One-dimensional Born approximation for reflection, and a false excess of transmitted flux

Statement

A particle of mass m, energy E = ħ²k²/(2m) and speed v = ħk/m, with k > 0, comes from the left onto a real, static, absolutely integrable potential V(x). The wave function depends on the time τ as exp(−iEτ/ħ). The amplitudes r and t are defined by ψ → exp(ikx) + r exp(−ikx) for x → −∞ and ψ → t exp(ikx) for x → +∞. The reflection and transmission probabilities are R = |r|² and T = |t|². Integrals without limits run over the whole line. Write

u(x) = mV(x)/(ħ²k),  φ = ∫u dx,  η = ∫|u| dx.

For η < 1 the amplitudes are convergent series, r = r₁ + r₂ + … and t = 1 + t₁ + t₂ + …, in which the index counts powers of V. The first-order (Born) terms are

r₁ = −i ∫u(x) exp(2ikx) dx,  t₁ = −iφ.  (1)

The truncation errors obey

|r − r₁| ≤ b,  |t − 1 − t₁| ≤ b,  where b = η²/(1 − η).  (2)

The absolute errors are therefore small for η ≪ 1, and the relative error of r is small if also b ≪ |r₁|. Up to remainders of order η³,

R = |r₁|²,  T = 1 − |r₁|².  (3)

A sharp step of height U, treated separately below, has R = [U/(4E)]² to leading order in U/E.

A wrong attempt

The following argument is wrong, and so is its conclusion.

A sodium atom in a waveguide crosses a light sheet. The sheet is modelled as the real potential V(x) = V₀ exp(−2x²/w²), with V₀ > 0. It is uniform across the guide, so the transverse motion separates and E is the longitudinal kinetic energy. The Gaussian integrals in (1) give

φ = η = √(π/2) V₀w/(ħv),  r₁ = −iφ exp(−k²w²/2).  (4)

The attempt then runs:

(A) To first order, t = 1 − iφ and r = −iφ exp(−k²w²/2).

(B) Through order V₀², therefore, R = φ² exp(−k²w²).

(C) Through the same order, T = |1 − iφ|² = 1 + φ².

(D) Hence R + T = 1 + φ²[1 + exp(−k²w²)] > 1.

Wrong answer: the light sheet violates unitarity, and the transmitted beam carries more atoms than the incident beam, by the fraction φ².

The symptom

The result contradicts the Schrödinger equation from which it was obtained. The probability current is j = (ħ/m) Im(ψ* dψ/dx). Since d²ψ/dx² = (2m/ħ²)(V − E)ψ with V − E real,

dj/dx = (2/ħ) Im[(V − E)|ψ|²] = 0.

On the far left the interference terms cancel and j = v(1 − R). On the far right j = vT. Thus

R + T = 1  (5)

for a real potential of any strength, and T cannot exceed 1.

The form of the excess points to its origin. The pure phase factor exp(−iφ) has modulus 1, yet its first-order expansion 1 − iφ has the squared modulus 1 + φ². Truncating a series is enough to produce the whole excess claimed in (C).

The faulty line

Line (C) is at fault, and (D) mistakes its error for a physical effect. Squaring the series for t and collecting equal powers of V gives

T = 1 + 2 Re t₁ + (|t₁|² + 2 Re t₂) + O(η³).  (6)

Because t₁ is imaginary, the first-order prediction is T = 1. The quantity φ² = |t₁|² is of second order, and so is 2 Re t₂, the interference of the incident wave with the twice-scattered wave. Line (C) keeps the first and drops the second.

Line (B) is sound. The series for r has no term of order zero, so r₂ first enters R at third order.

The bound (2) leads to the same verdict. The modulus of 1 − iφ exceeds 1 by √(1 + φ²) − 1 ≤ φ²/2, which is less than b. The overshoot lies within the truncation error and is no evidence that |t| > 1.

The mended derivation

The outgoing Green function is

G(x,x′) = −[im/(ħ²k)] exp(ik|x − x′|).

It solves the free equation for x ≠ x′, and its slope jumps by 2m/ħ² at x = x′. Hence [E + (ħ²/(2m)) d²/dx²]G = δ(x − x′), and the scattering state obeys

ψ(x) = exp(ikx) − i ∫exp(ik|x − x′|) u(x′) ψ(x′) dx′.  (7)

For x → −∞ put |x − x′| = x′ − x, and for x → +∞ put |x − x′| = x − x′. The coefficients of the outgoing waves are then

r = −i ∫exp(ikx) u ψ dx,  t = 1 − i ∫exp(−ikx) u ψ dx.  (8)

Iterate (7), starting from ψ₀ = exp(ikx). The exponential in the kernel has modulus 1, so each iteration multiplies the upper bound on the modulus by η, and |ψₙ| ≤ ηⁿ. The series converges uniformly for η < 1. Inserting ψₙ₋₁ in (8) gives rₙ and tₙ, with |rₙ| ≤ ηⁿ and |tₙ| ≤ ηⁿ. The choice n = 1 yields (1), and the geometric sum over n ≥ 2 yields (2). The terms of order n in R or T are bounded by (n + 1)ηⁿ, so those with n ≥ 3 add up to O(η³).

The missing term follows from inserting ψ₁ in (8):

t₂ = −∬u(x) u(x′) exp[ik|x − x′| − ik(x − x′)] dx dx′.

The exponential equals 1 for x > x′ and exp(2ik|x − x′|) for x < x′. The product u(x)u(x′) is symmetric, so the integrand may be averaged over the exchange of x and x′:

t₂ = −½ ∬u(x) u(x′) [1 + exp(2ik|x − x′|)] dx dx′.

For real u, equation (1) gives |r₁|² = ∬u(x) u(x′) cos[2k(x − x′)] dx dx′. Therefore

2 Re t₂ = −φ² − |r₁|².  (9)

In (6), the part −φ² cancels |t₁|², and the part −|r₁|² removes the reflected flux from the transmitted beam. What remains is T = 1 − |r₁|². This proves (3) and agrees with (5).

The sharp step

For V = 0 at x < 0 and V = U at x > 0, η is infinite and (2) does not apply. Replace the step by U exp(−εx) for x > 0, with ε > 0. Then (1) gives

r₁ = −i mU/[ħ²k(ε − 2ik)] → U/(4E) as ε → 0.

The limit is justified by solving the step directly. For U < E the wave number on the right is q = k√(1 − U/E). Continuity of ψ and its slope gives

r = (k − q)/(k + q) = U/(4E) + U²/(8E²) + …

Thus R = [U/(4E)]² to leading order, under the condition |U| ≪ E.

Size of the error for the sodium atom

Take m = 22.99 amu and v = 2 mm/s, so that E/h = 115 Hz. For the model sheet assume w = 2 µm and V₀/h = 5 Hz. Then kw = 1.45, and (4) gives φ = η = 0.0394 and |r₁| = 0.0138. The truncation bound is b = 0.00161.

Lines (B) and (3) agree on R = 1.90 × 10⁻⁴. They lead to different totals according to the value used for T:

Wrong, from (C): T = 1.001550 and R + T = 1.001741.

Mended, from (3): T = 0.999810 and R + T = 1.

The wrong T is too high by the omitted term,

−2 Re t₂ = φ²[1 + exp(−k²w²)] = 0.00174.

This error is 1 + exp(k²w²) = 9.14 times the second-order loss by reflection. The attempt therefore gives T − 1 the wrong sign and too large a magnitude.

Higher orders do not alter this conclusion. Since b < |r₁|, equation (2) confines the reflection probability of the model, with all orders included, between (|r₁| − b)² = 1.49 × 10⁻⁴ and (|r₁| + b)² = 2.38 × 10⁻⁴. By (5), the transmission probability lies between 0.999762 and 0.999851. Line (C) exceeds it by φ² + R, which lies between 0.00170 and 0.00179.

Does line (C) fare any better for a weaker or a stronger sheet? The plot shows T − 1 against V₀/h at fixed v = 2 mm/s and w = 2 µm, from (C) and from (3), together with the bounds −(|r₁| ± b)² that include all orders. The wrong value rises as V₀² and lies above the limit T = 1 for every V₀ > 0, whereas the mended value falls as V₀² and stays between the bounds, which close in on it as the sheet weakens.

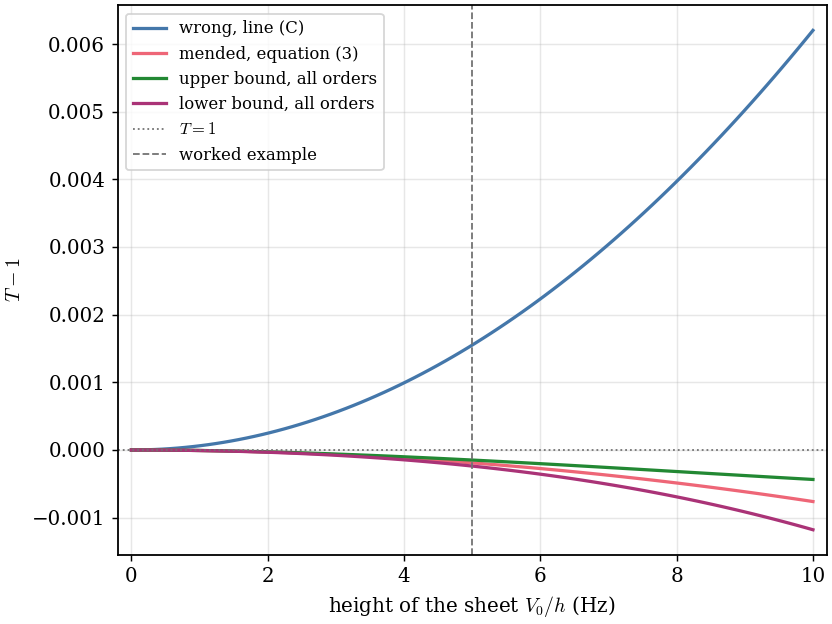

